# How do I get the crystallisation onset thickness of an ALD TiO₂ film, and its error bar, from free-energy data?

## Question

I have an exercise on TiO₂ grown by atomic layer deposition (ALD) on amorphous Al₂O₃. All the data below are made up for the exercise and rounded as data are.

The first table gives what a free-energy calculation at one fixed temperature would yield: the difference per unit area, $\Delta F=F_{\rm cr}-F_{\rm am}$, between a crystalline (rutile) film and an amorphous film with the same number of TiO₂ units. In series 1 the top of the film is bare, and in series 2 it is capped with amorphous Al₂O₃. Each entry has an independent Gaussian error with standard deviation $\sigma$ = 0.05 J/m².

| Thickness $h$ (nm) | $\Delta F$, series 1 (J/m²) | $\Delta F$, series 2 (J/m²) |
|---|---|---|
| 2.0 | 0.37 | -0.36 |
| 3.0 | -0.34 | -0.89 |
| 4.0 | -0.85 | -1.59 |
| 5.0 | -1.50 | -2.23 |
| 6.0 | -2.18 | -2.74 |

The second table gives the number $n$ of Ti atoms per area after $N$ cycles, each reading with an independent Gaussian error of $\sigma_n$ = 2 nm⁻².

| Cycles $N$ | $n$ (nm⁻²) |
|---|---|
| 40 | 46 |
| 60 | 75 |
| 80 | 111 |
| 100 | 140 |
| 120 | 175 |

I am told that the crystalline film is the more stable one above a thickness $h_c=G/g_v$, where $G$ is an extra energy of its two faces and $g_v$ a bulk free-energy gain, but I am given neither.

1. How do I infer $G$, $g_v$ and $h_c$?
2. Can I get the error of $h_c$ by adding the relative errors of $G$ and $g_v$ in quadrature?
3. Can the free surface be separated from the interface with Al₂O₃?
4. After how many cycles is the onset reached, and how well is that number known?

## Answer

On a plot of $\Delta F$ against $h$, the gain $g_v$ is minus the slope, $G$ is the intercept and $h_c$ is the zero crossing. The intercept at $h=0$ lies away from the mean thickness of the data, so its error is correlated with that of the slope, by equation (6) below, and the quadrature rule needs a covariance term. Since the data are made up, the inferred values below belong to the model film of the exercise.

### 1. The model and the onset thickness

The two films being compared contain the same number $n$ of TiO₂ units per area. I therefore measure the amount of film by

$$h=nv,$$

where $v$ is the volume of one formula unit in the unstrained crystal, and I read your thicknesses in this sense. Both phases then carry the same $h$, whatever their densities. With two formula units in the tetragonal cell and the compiled lattice constants of rutile, $a$ = 4.59308 Å and $c$ = 2.95889 Å (Burdett 1987), $v=a^2c/2$ = 0.0312 nm³.

The results hold under these premises:

- The states compared are two flat, continuous, uniform films at the same temperature, one wholly amorphous and one wholly crystalline.
- The free energy per area is a bulk term proportional to $h$ plus one term for each face, with coefficients independent of $h$.
- The Al₂O₃ stays amorphous, does not mix with the TiO₂, and contributes the same bulk free energy to both states.
- The cap forms the same interface as the substrate and leaves the bulk terms unchanged.

Let $f$ be the bulk free energy per formula unit divided by $v$, $\gamma_s$ the free energy per area of the free surface, and $\gamma_i$ that of the interface with Al₂O₃. For the bare film,

$$F_{\rm am}=f^{\rm am}h+\gamma_s^{\rm am}+\gamma_i^{\rm am},\qquad F_{\rm cr}=f^{\rm cr}h+\gamma_s^{\rm cr}+\gamma_i^{\rm cr}.$$

Define $g_v=f^{\rm am}-f^{\rm cr}$ and, for each face, $\Delta\gamma=\gamma^{\rm cr}-\gamma^{\rm am}$. The capped film has a second interface in place of the free surface. Subtraction gives, for series $j=1,2$,

$$\Delta F_j=G_j-g_vh,\qquad G_1=\Delta\gamma_s+\Delta\gamma_i,\qquad G_2=2\Delta\gamma_i. \tag{1}$$

Thus $G$ is the excess of the two crystalline faces over the two amorphous faces they replace. For $g_v>0$ and $G>0$, equation (1) can be written

$$\Delta F=g_v\,(h_c-h),\qquad h_c=\frac{G}{g_v}. \tag{2}$$

The crystalline film has the lower free energy if and only if $h>h_c$: the bulk gain grows with thickness, while the cost of the faces stays fixed. If $G\le0$ and $g_v>0$, the crystal is favoured at every thickness. Equation (2) orders two free energies and contains no rate of transformation.

Multiplying $G$ and $g_v$ by a common factor leaves $h_c$ unchanged, so an onset thickness by itself cannot determine either of them. Your first table can, because it supplies the energy scale.

### 2. Inferring the parameters

Call the entries $y_{jk}$, where $k$ runs over the $m=5$ thicknesses $h_k$, which I take as free of error until section 6. There are three unknowns, $G_1$, $G_2$ and the common $g_v$. For independent Gaussian errors of equal size, maximising the likelihood means minimising the sum of squared residuals.

Measure thickness from the mean $\bar h$ of the tabulated values:

$$x_k=h_k-\bar h,\qquad \sum_k x_k=0,\qquad S=\sum_k x_k^2 .$$

Here $\bar h$ = 4.0 nm and $S$ = 10.0 nm². With $A_j=G_j-g_v\bar h$, the quantity to minimise is

$$\chi^2=\frac1{\sigma^2}\sum_{j,k}\left(y_{jk}-A_j+g_vx_k\right)^2 .$$

Because the $x_k$ sum to zero, the conditions for a minimum decouple. The derivative with respect to $A_j$ gives $\sum_k(y_{jk}-A_j)=0$, and that with respect to $g_v$ gives $\sum_{j,k}x_ky_{jk}+2Sg_v=0$. Using the same symbols for the parameters and their estimates, and writing $\bar y_j$ for the mean of series $j$, we have

$$A_j=\bar y_j,\qquad g_v=-\frac1{2S}\sum_{j,k}x_ky_{jk}, \tag{3}$$

$$G_j=\bar y_j+g_v\bar h,\qquad h_{c,j}=\bar h+\frac{\bar y_j}{g_v}. \tag{4}$$

The means are $\bar y_1$ = -0.900 J/m² and $\bar y_2$ = -1.562 J/m². The slope gives $g_v$ = 0.618 GJ/m³, where one GJ/m³ equals one J/m² per nm. Per formula unit this is $g_vv$ = 120 meV. Equation (4) then yields:

| Series | $G_j$ (J/m²) | $h_{c,j}$ (nm) |
|---|---|---|
| 1, bare | 1.572 | 2.544 |
| 2, capped | 0.910 | 1.472 |

Both $G_j$ and $g_v$ are positive, as (2) requires. The bare onset lies inside the range of the data. The capped onset lies below the thinnest tabulated film, so it rests on the premise that the coefficients stay constant down to that thickness.

The estimates (3) and (4) define two parallel lines, $\Delta F=G_j-g_vh$ with the common $g_v$ = 0.618 GJ/m³, which are plotted here with the entries of your first table. Each line starts from its $G_j$ at $h=0$ and crosses $\Delta F=0$ at its onset, 2.544 nm for the bare film and 1.472 nm for the capped one, beyond which the crystal is favoured. The bare crossing falls between two data points, while the capped crossing and both intercepts are reached by extrapolation.

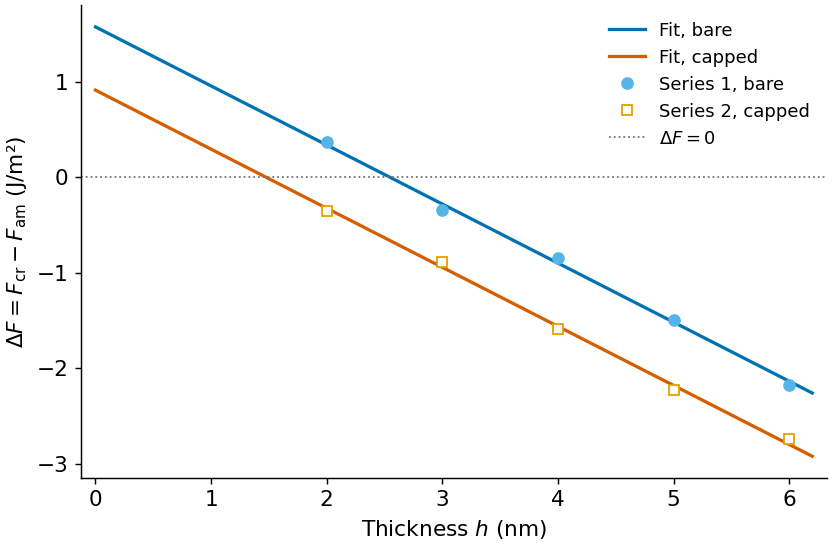

The data allow two checks of the model. First, ten entries and three parameters leave 7 degrees of freedom, for which the $\chi^2$ distribution has mean 7 and standard deviation $\sqrt{14}$. The minimum is $\chi^2$ = 8.0, within one standard deviation of that mean.

Second, each series can be given its own slope, $g_{v,j}=-\sum_kx_ky_{jk}/S$, with variance $\sigma^2/S$. The two values are 0.626 and 0.610 GJ/m³. They differ by less than the standard deviation of their difference, $\sigma\sqrt{2/S}$ = 0.022 GJ/m³, so the data are consistent with a common $g_v$.

### 3. How the errors carry through

Let $e_{jk}$ be the error of entry $y_{jk}$. The estimates (3) are linear in the data, so their errors are

$$\delta\bar y_j=\frac1m\sum_k e_{jk},\qquad \delta g_v=-\frac1{2S}\sum_{j,k}x_ke_{jk}.$$

On averaging a product of two such sums, each square $e_{jk}^2$ gives $\sigma^2$ and each cross term gives zero. Therefore

$$\operatorname{Var}\bar y_j=\frac{\sigma^2}{m},\qquad \operatorname{Var}g_v=\frac{\sigma^2}{2S},\qquad \operatorname{Cov}(\bar y_j,g_v)=-\frac{\sigma^2}{2Sm}\sum_kx_k=0 .$$

The two means share no entries and are uncorrelated as well. Any quantity $Q$ whose error is $\delta Q=p_1\,\delta\bar y_1+p_2\,\delta\bar y_2+p_3\,\delta g_v$ thus has

$$\operatorname{Var}Q=\sigma^2\left(\frac{p_1^2+p_2^2}{m}+\frac{p_3^2}{2S}\right). \tag{5}$$

For the intercept, (4) gives $\delta G_j=\delta\bar y_j+\bar h\,\delta g_v$, and so

$$\operatorname{Var}G_j=\sigma^2\left(\frac1m+\frac{\bar h^2}{2S}\right),\qquad \operatorname{Cov}(G_j,g_v)=\frac{\sigma^2\bar h}{2S}. \tag{6}$$

The standard deviations are $\sigma_g$ = 0.011 GJ/m³ for $g_v$ and $\sigma_G$ = 0.050 J/m² for either $G_j$. The correlation coefficient, $\operatorname{Cov}(G_j,g_v)/(\sigma_G\sigma_g)$, is 0.89. It is positive because the fitted line passes through $(\bar h,\bar y_j)$: a steeper line through that point has both a larger $g_v$ and a higher intercept.

For the onset, differentiate (4). To first order in the errors,

$$\delta h_{c,j}=\frac{\delta\bar y_j-(h_{c,j}-\bar h)\,\delta g_v}{g_v},$$

and (5) gives

$$\boxed{\;\sigma_{h,j}^2=\frac{\sigma^2}{g_v^2}\left[\frac1m+\frac{(h_{c,j}-\bar h)^2}{2S}\right]\;} \tag{7}$$

The first term comes from the uncertain height of the line. The second comes from its uncertain tilt, acting over the distance between the centre of the data and the crossing. The results are

- bare film: $h_{c,1}$ = 2.544 ± 0.045 nm,
- capped film: $h_{c,2}$ = 1.472 ± 0.058 nm.

The capped onset has the larger error because it lies farther from $\bar h$. At fixed $m$ and $S$, equation (7) is smallest when the thicknesses are centred on the onset, where it gives $\sigma/(g_v\sqrt m)$ = 0.036 nm.

To answer your second question, differentiate $h_c=G/g_v$ directly:

$$\frac{\sigma_h^2}{h_c^2}=\frac{\sigma_G^2}{G^2}+\frac{\sigma_g^2}{g_v^2}-\frac{2\operatorname{Cov}(G,g_v)}{G\,g_v}.$$

Inserting (6) reproduces (7), since $\bar h^2-2\bar hh_c+h_c^2=(h_c-\bar h)^2$. Plain quadrature drops the last term. For the bare film it would give 0.093 nm, too large by a factor of 2.1, because it misses that errors of the same sign in $G$ and $g_v$ partly cancel in their ratio.

### 4. An interval without linearisation

The first-order step in (7) can be tested with Fieller's construction for a ratio of Gaussian variables. Let $h_*$ be the true onset and $x_*=h_*-\bar h$. The combination $\bar y_j-g_vx_*$ of the estimates is linear in the data, hence Gaussian. Its mean is zero, because the true line crosses zero at $h_*$, and its variance follows from (5). The inequality

$$(\bar y_j-g_vx_*)^2\le z^2\sigma^2\left(\frac1m+\frac{x_*^2}{2S}\right)$$

therefore holds with probability $\operatorname{erf}(z/\sqrt2)$ for any chosen $z>0$.

Put $x_c=\bar y_j/g_v$ and $q=(z\sigma_g/g_v)^2$. Division by $g_v^2$ turns the inequality into

$$(1-q)\,x_*^2-2x_cx_*+x_c^2-\frac{z^2\sigma^2}{mg_v^2}\le0 .$$

For $q<1$ its solutions form a finite interval with end points

$$h_\pm=\bar h+\frac{1}{1-q}\left[x_c\pm\frac{z\sigma}{g_v}\sqrt{\frac{1-q}{m}+\frac{x_c^2}{2S}}\,\right]. \tag{8}$$

Replacing $1-q$ by 1 gives back $h_c\pm z\sigma_h$. For $q>1$, where the slope is less than $z$ standard deviations from zero, the set of solutions is unbounded.

With $z$ = 2 the probability is 95.4%, and your data give $q$ = 0.0013. For the bare film, (8) runs from 2.452 to 2.631 nm, while the linearised interval runs from 2.454 to 2.633 nm. The end points differ by less than a tenth of $\sigma_{h,1}$.

### 5. Separating the two faces

Series 1 contains the two faces through their sum, so it cannot separate them by itself. Series 2 supplies the second equation. Solving (1) and inserting (4),

$$\Delta\gamma_i=\frac{G_2}{2}=\frac{\bar y_2+g_v\bar h}{2},\qquad \Delta\gamma_s=G_1-\frac{G_2}{2}=\bar y_1-\frac{\bar y_2}{2}+\frac{g_v\bar h}{2}.$$

Reading off the coefficients for (5),

$$\operatorname{Var}\Delta\gamma_i=\sigma^2\left(\frac1{4m}+\frac{\bar h^2}{8S}\right),\qquad \operatorname{Var}\Delta\gamma_s=\sigma^2\left(\frac5{4m}+\frac{\bar h^2}{8S}\right).$$

The interface contributes $\Delta\gamma_i$ = 0.455 ± 0.025 J/m² and the free surface $\Delta\gamma_s$ = 1.117 ± 0.034 J/m². These are differences between the phases. Adding one constant to both $\gamma_s^{\rm cr}$ and $\gamma_s^{\rm am}$ changes no entry of the table, and the same holds for the interface, so the four separate face energies stay undetermined.

The free surface is the costlier face in this model film, so capping lowers the onset. Between the two onsets lies a window of width

$$w=h_{c,1}-h_{c,2}=\frac{\Delta\gamma_s-\Delta\gamma_i}{g_v}=\frac{\bar y_1-\bar y_2}{g_v},$$

in which the amorphous state is favoured when bare and the crystalline state when capped. To first order, $\delta w=(\delta\bar y_1-\delta\bar y_2-w\,\delta g_v)/g_v$, so

$$\sigma_w^2=\frac{\sigma^2}{g_v^2}\left(\frac2m+\frac{w^2}{2S}\right),$$

and $w$ = 1.071 ± 0.055 nm.

### 6. What the residuals cannot reveal

**Shared errors.** An error common to all entries is not covered by (5). Its effect follows from substituting the altered data into (3) and (4):

| Shared error | Fitted $g_v$ | Fitted $G_j$ | Fitted $h_c$ |
|---|---|---|---|
| Energy offset, $y\to y+b$ | $g_v$ | $G_j+b$ | $h_c+b/g_v$ |
| Energy scale, $y\to\lambda y$ | $\lambda g_v$ | $\lambda G_j$ | $h_c$ |
| Thickness offset, $h\to h+\eta$ | $g_v$ | $G_j+g_v\eta$ | $h_c+\eta$ |
| Thickness scale, $h\to\lambda h$ | $g_v/\lambda$ | $G_j$ | $\lambda h_c$ |

Each of these maps two parallel straight lines onto two parallel straight lines, so none produces curvature or unequal slopes. The onset is unaffected by the energy scale, and both offsets cancel from the window $w$.

Take an assumed energy offset of zero mean and standard deviation $\sigma_b$ = 0.04 J/m², independent of the other errors. It adds $(\sigma_b/g_v)^2$ to (7), a term that does not decrease with the number of entries. Its contribution $\sigma_b/g_v$ = 0.065 nm exceeds the statistical error of the bare onset. With this assumption the total standard deviations are 0.079 nm for the bare film and 0.087 nm for the capped one.

**Elastic energy.** A strain of the crystal that is independent of $h$ adds an energy proportional to $h$, which becomes part of the slope. Take a linearly elastic crystal with its $c$ axis along the film normal, an equal strain $\varepsilon$ along both in-plane axes and a normal strain $\varepsilon_z$, and take the amorphous film as free of stress. The elastic energy per volume is

$$u=(C_{11}+C_{12})\,\varepsilon^2+2C_{13}\,\varepsilon\varepsilon_z+\tfrac12C_{33}\,\varepsilon_z^2 .$$

With no stress normal to the film, $\partial u/\partial\varepsilon_z=0$, so $\varepsilon_z=-2C_{13}\varepsilon/C_{33}$ and

$$u=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .$$

Adding $uh$ to $F_{\rm cr}$ shows that the fitted gain is $g_v=g_0-M\varepsilon^2$, where $g_0$ is the gain for the unstrained crystal. All pairs $(g_0,\varepsilon)$ with the same $g_v$ predict the same table. The fitted $h_c$ is therefore the onset for the state of strain in which the data were obtained.

The compiled room-temperature constants of rutile (listed in *Elasticity of TiO2 rutile to 1800 K*) are $C_{11}$ = 268 GPa, $C_{12}$ = 175 GPa, $C_{13}$ = 147 GPa and $C_{33}$ = 484 GPa. I take them to apply at the temperature of the data, which gives $M$ = 354 GPa. For an assumed strain $\varepsilon$ = 0.01, the model has $u$ = 0.035 GJ/m³ and $g_0$ = 0.653 GJ/m³. Removing that strain at unchanged $G_1$ would lower the bare onset to $G_1/g_0$ = 2.41 nm, a shift larger than its total standard deviation.

### 7. From thickness to cycles

Assume that, after a nucleation stage, each cycle adds the same number $r$ of TiO₂ units per area, and that all five readings of your second table lie in this regime. Then

$$n=r\,(N-N_0),$$

where $N_0$ is the nucleation delay, defined by extrapolating the line to $n=0$. I treat $N$ as continuous and take the cap to leave $n$ unchanged.

The steps of sections 2 and 3 apply to this single series. With the means $\bar N$ and $\bar n$, and $S_N=\sum_k(N_k-\bar N)^2$,

$$r=\frac1{S_N}\sum_k(N_k-\bar N)\,n_k,\qquad N_0=\bar N-\frac{\bar n}{r}.$$

The estimates $\bar n$ and $r$ are uncorrelated, with variances $\sigma_n^2/m$ and $\sigma_n^2/S_N$. The data give $r$ = 1.615 ± 0.032 nm⁻² per cycle, with $\chi^2$ = 3.1 for 3 degrees of freedom. The growth per cycle is $rv$ = 0.0504 ± 0.0010 nm.

The onset is reached when $nv=h_c$, at

$$N_c=N_0+\frac{h_c}{rv}=\bar N+\frac{h_c/v-\bar n}{r}. \tag{9}$$

A change of the conversion volume $v$ rescales every $h_k=n_kv$, and with them $h_c$, by the same factor, so it drops out of (9). To first order, the remaining errors give

$$\delta N_c=\frac{\delta h_c}{rv}-\frac{\delta\bar n+(N_c-\bar N)\,\delta r}{r}.$$

Taking the errors of the two tables as independent, and including the assumed energy offset,

$$\sigma_N^2=\frac{\sigma_h^2}{(rv)^2}+\frac{\sigma_b^2}{(g_vrv)^2}+\frac{\sigma_n^2}{r^2}\left[\frac1m+\frac{(N_c-\bar N)^2}{S_N}\right]. \tag{10}$$

The last term, evaluated at $N_0$ in place of $N_c$, is the variance of the delay, which comes out as $N_0$ = 12.3 ± 1.4 cycles. For the two onsets, the square roots of the three terms of (10) and the total are, in cycles:

| Film | $N_c$ | Free-energy scatter | Assumed offset | Growth data | Total $\sigma_N$ |
|---|---|---|---|---|---|
| Bare | 62.7 | 0.89 | 1.28 | 0.65 | 1.7 |
| Capped | 41.5 | 1.16 | 1.28 | 0.94 | 2.0 |

Both values of $N_c$ lie within the range of cycles in your second table, so the growth line is used by interpolation.

A film of 50 cycles has $h=rv(N-N_0)$ = 1.90 nm and lies between the two onsets, more than three total standard deviations from each. Equation (1) gives it $\Delta F$ = 0.40 J/m² when bare and -0.27 J/m² when capped. In this model it is therefore more stable amorphous with a free surface, and more stable crystalline under an Al₂O₃ cap.